\section*{Can I prove that a voltage-driven clamped beam has no static deflection?}

\subsection*{Question}

I have a single-crystal gold beam, clamped at both ends and free of residual stress, above a fixed flat electrode. Its length is $L=200\,\mu\mathrm{m}$, its width $b=10\,\mu\mathrm{m}$, its thickness $h=2\,\mu\mathrm{m}$ and the gap at zero voltage $g=1\,\mu\mathrm{m}$. The cube axes of the crystal lie along length, width and thickness. With $w(x)$ the deflection towards the electrode and $D$ the bending rigidity, my model is
\begin{equation}
D\,w''''=\frac{\varepsilon_0 b V^2}{2(g-w)^2},\qquad w=w'=0\ \text{ at } x=0,L .
\end{equation}
I was told that no static solution exists if
\begin{equation}
\frac{\varepsilon_0 b V^2}{2Dg^3}>\frac{4\mu_1}{27},
\end{equation}
where $\mu_1$ is the lowest eigenvalue of $d^4/dx^4$ with clamped ends. How is this proved without solving the nonlinear equation, and does it settle the case $V=20$ V?

\subsection*{Answer}

Yes, it settles your case: the model has no static solution at 20 V. Two proofs follow, one by averaging over the first mode and one by the Green's function. Both also exclude equality in the criterion.

Put $\xi=x/L$ and $u=w/g$, and let primes now mean $d/d\xi$. The problem becomes
\begin{equation}
u''''=\frac{\Lambda}{(1-u)^2},\qquad \Lambda=\frac{\varepsilon_0 bV^2L^4}{2Dg^3}>0,\qquad u=u'=0\ \text{ at }\xi=0,1 .
\end{equation}
A static solution means a four times continuously differentiable $u$ with $u<1$ on the whole closed interval. With $\nu_1=\mu_1L^4$, the claim is that every static solution has $\Lambda<4\nu_1/27$.

\subsubsection*{Route 1: average over the first mode}

\textbf{The first mode is positive.} Write an eigenvalue as $\nu=\beta^4$ and set $z=\xi-1/2$, $a=\beta/2$. Even modes combine $\cos\beta z$ and $\cosh\beta z$; odd ones combine $\sin\beta z$ and $\sinh\beta z$. The clamped ends require
\begin{equation}
\tan a+\tanh a=0\ \text{ (even)},\qquad \tan a-\tanh a=0\ \text{ (odd)} .
\end{equation}
For $0<a<\pi/2$ we have $\tan a>a>\tanh a>0$, so neither has a root. At $a=\pi/2$ the end conditions have no nonzero solution either. For $\pi/2<a\le\pi$ the odd condition fails because $\tan a\le0<\tanh a$, while the left side of the even one rises from $-\infty$ to a positive value and has one root. The lowest mode is therefore even, with $\beta_1=4.730$ and $\nu_1=\beta_1^4=500.6$. Up to a positive factor it is
\begin{equation}
\varphi=\cos\beta_1z+c\cosh\beta_1z,\qquad c=-\frac{\cos(\beta_1/2)}{\cosh(\beta_1/2)}>0 .
\end{equation}
Its slope is $-\beta_1q$ with $q=\sin\beta_1z-c\sinh\beta_1z$. On $0<z<1/2$ the function $q$ is strictly concave, since $\beta_1z<\pi$, and it vanishes at both ends of this range. Hence $q>0$ inside, and $\varphi$ falls to its end value zero. By symmetry $\varphi>0$ along the whole open beam. Rescale it so that $\int_0^1\varphi\,d\xi=1$.

\textbf{Projection.} Multiply the beam equation by $\varphi$ and integrate by parts four times. Every boundary term contains one of $u,u',\varphi,\varphi'$ at an end, so all vanish. With $m=\int_0^1\varphi u\,d\xi$,
\begin{equation}
\nu_1 m=\Lambda\int_0^1\frac{\varphi}{(1-u)^2}\,d\xi .
\end{equation}
The right side is positive, so $m>0$; and $u<1$ gives $m<1$.

\textbf{Convexity.} The function $(1-s)^{-2}$ is strictly convex for $s<1$, and $\varphi$ is a positive weight of total one. Since $u$ is not constant, Jensen's inequality is strict:
\begin{equation}
\nu_1m>\frac{\Lambda}{(1-m)^2}\quad\Longrightarrow\quad \Lambda<\nu_1\,m(1-m)^2 .
\end{equation}
The derivative of $m(1-m)^2$ is $(1-m)(1-3m)$. The maximum on $0<m<1$ thus lies at $m=1/3$ and equals $4/27$, which gives
\begin{equation}
\Lambda<\frac{4\nu_1}{27}.
\end{equation}

\subsubsection*{Route 2: a positive Green's function}

This route uses neither the projection nor the sign of any mode.

\textbf{Integral form.} For $\xi\le\eta$ let
\begin{equation}
G(\xi,\eta)=\frac{\xi^2(1-\eta)^2\,[\,2\eta(1-\xi)+(\eta-\xi)\,]}{6},
\end{equation}
and let $G(\xi,\eta)=G(\eta,\xi)$ for $\xi>\eta$. As a function of $\xi$ it is cubic on each side of $\eta$ and clamped at both ends. At $\xi=\eta$ its value and first two derivatives are continuous, and its third derivative jumps by $+1$. So $G$ is the deflection under a unit point load in scaled units. A clamped function with zero fourth derivative is a cubic with two double zeros, hence zero. Therefore
\begin{equation}
u(\xi)=\Lambda\int_0^1\frac{G(\xi,\eta)}{[1-u(\eta)]^2}\,d\eta .
\end{equation}
The bracket in $G$ shows that $G>0$ inside the square, so $u>0$ inside the beam. Then $(1-u)^{-2}\ge1$, and since $\int_0^1G\,d\eta=\xi^2(1-\xi)^2/24$,
\begin{equation}
u(\xi)\ge\frac{\Lambda\,\xi^2(1-\xi)^2}{24}.
\end{equation}

\textbf{A linear lower bound on the force.} The factorisation
\begin{equation}
\frac{4}{27}-s(1-s)^2=\left(s-\frac13\right)^2\left(\frac43-s\right)
\end{equation}
is non-negative for $s<1$ and vanishes there at $s=1/3$ alone. Hence $(1-u)^{-2}\ge 27u/4$, strictly wherever $u\ne1/3$. This includes neighbourhoods of the clamped ends. Insert this in the integral form and set $\kappa=27\Lambda/4$:
\begin{equation}
\int_0^1G(\xi,\eta)\,u(\eta)\,d\eta<\frac{u(\xi)}{\kappa}\qquad(0<\xi<1).
\end{equation}

\textbf{Comparison with the spectrum.} Let $f$ be any real clamped eigenfunction, $f''''=\nu f$. Two integrations by parts give $\nu\int f^2=\int (f'')^2>0$, so $\nu>0$, and the integral form for $f$ is $f=\nu\int_0^1Gf\,d\eta$. For positive $u(\xi)$ and $u(\eta)$,
\begin{equation}
f(\xi)f(\eta)\le\frac12\left[f(\xi)^2\frac{u(\eta)}{u(\xi)}+f(\eta)^2\frac{u(\xi)}{u(\eta)}\right].
\end{equation}
Multiply by $G$ and integrate over both variables. The two terms on the right contribute equally because $G$ is symmetric, so
\begin{equation}
\frac1\nu\int_0^1f^2\,d\xi\le\int_0^1\frac{f(\xi)^2}{u(\xi)}\int_0^1G(\xi,\eta)u(\eta)\,d\eta\,d\xi<\frac1\kappa\int_0^1f^2\,d\xi .
\end{equation}
The integrals are finite: $|f|\le\nu\max|f|\,\xi^2(1-\xi)^2/24$ by its integral form, and with the lower bound on $u$ this keeps $f^2/u$ bounded. It follows that $\kappa<\nu$ for every eigenvalue. The lowest gives the sharpest statement, $27\Lambda/4<\nu_1$, which is again $\Lambda<4\nu_1/27$.

\subsubsection*{What each route assumes}

Both routes take your model as it stands: linear bending with constant $D$, no axial force from residual stress or stretching, the local parallel-plate force, clamped ends, and $w<g$ everywhere. Beyond that:

\begin{itemize}
\item Route 1 needs boundary terms that cancel, a positive first mode, and a convex force law. It needs neither a positive Green's function nor $u\ge0$ at each point.
\item Route 2 needs a symmetric, positive Green's function, the pointwise bound $(1-u)^{-2}\ge27u/4$, and finite integrals. It needs neither a positive mode nor convexity.
\end{itemize}

Both prove a necessary condition for a static solution. They do not prove that one exists whenever the condition holds.

\subsubsection*{Your beam}

In terms of voltage, no static solution exists for $V\ge V_*$, where
\begin{equation}
V_*=\sqrt{\frac{8\,\nu_1Dg^3}{27\,\varepsilon_0bL^4}},\qquad D=\frac{Ebh^3}{12}.
\end{equation}
Here $E$ is Young's modulus along a cube axis, with the side faces free of stress. Let $e_1$ be the axial strain and $e_2$ each lateral strain. Zero lateral stress means $C_{12}e_1+(C_{11}+C_{12})e_2=0$, and the axial stress is $C_{11}e_1+2C_{12}e_2$. Thus
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .
\end{equation}
The compiled room-temperature values $C_{11}=192.44$ GPa and $C_{12}=162.98$ GPa (listed by D. N. Blaschke) give $E=43.0$ GPa and $V_*=17.3$ V. At your 20 V, $\Lambda=98.9$ exceeds $4\nu_1/27=74.2$, so the model has no static deflection there.

The load $\Lambda$ of your beam at 20 V is compared here with the upper bound $\nu_1m(1-m)^2$ from Route 1, for the dimensions and elastic constants above. A static solution with mode-averaged deflection $m$ would need a load below the curve at that $m$. The line for your voltage lies above the whole curve, including its maximum $4\nu_1/27$ at $m=1/3$.

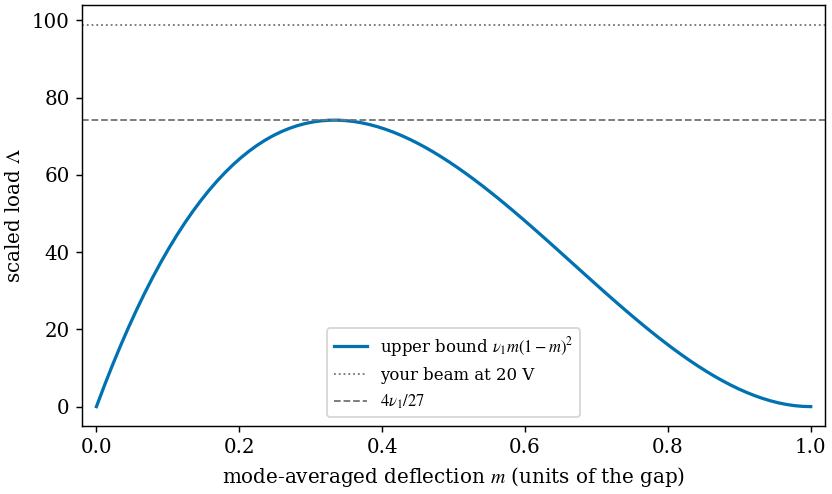

